# The extra volts are lost at the gate's source edge, not along the channel

You read the higher curves in (b) as a more resistive channel: more negative gate bias, fewer electrons, more voltage needed along the 800 nm to carry 10 A. The curves put the loss elsewhere. Follow one electron from drain to source, right to left in (b).

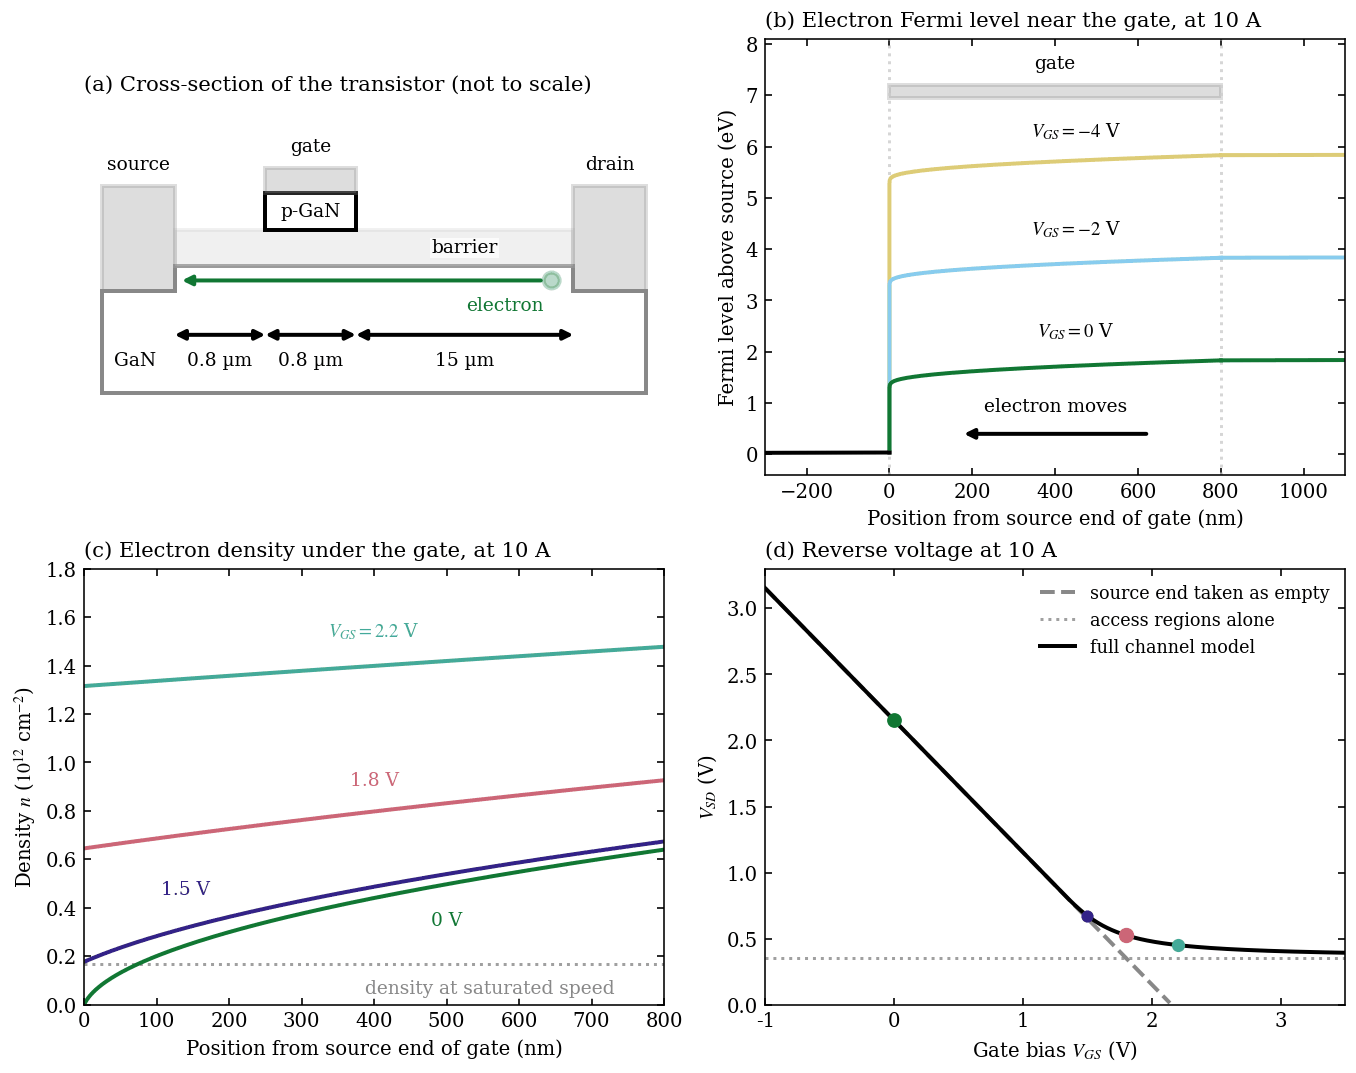

## The electron's trip

Take $V_{GS}=0$. The electron leaves the drain terminal at the energy given by the green dot in (d) and reaches the gate at the green plateau in (b). The difference, about 0.3 eV, is spent in the 15 µm drain access region.

Now let it drift from 800 to 200 nm, and read its loss on each of the three curves. The loss doesn't depend on the bias, so neither does the channel resistance over that stretch. Next, add $V_{GS}$ in volts to each right-hand plateau in eV: you get the same number three times. That number is the gate voltage relative to the injecting end of the channel, and the current fixes it. Lower the gate by 2 V and the drain must follow by 2 V.

What grows is the final fall at 0 nm. Going from −2 to −4 V adds 2 eV per electron, which at 10 A is 20 W of extra heat while the device conducts in reverse, released around the source edge of the gate.

## How literally to take the cliff

This is a constant-mobility channel model with rough parameters for a 650 V-class device. In (c), the 0 V electron enters at nearly four times the dotted density, so at about a quarter of saturated speed. Left of where the green curve meets the dotted line, it would have to exceed that speed. Velocity saturation keeps the source end from emptying and adds about 0.1 V to $V_{SD}$, equally at each off-state bias, so the volt-for-volt rise survives. The vertical step does not: the real drop has a finite width and may reach into the source access region. Peak field there needs a two-dimensional calculation.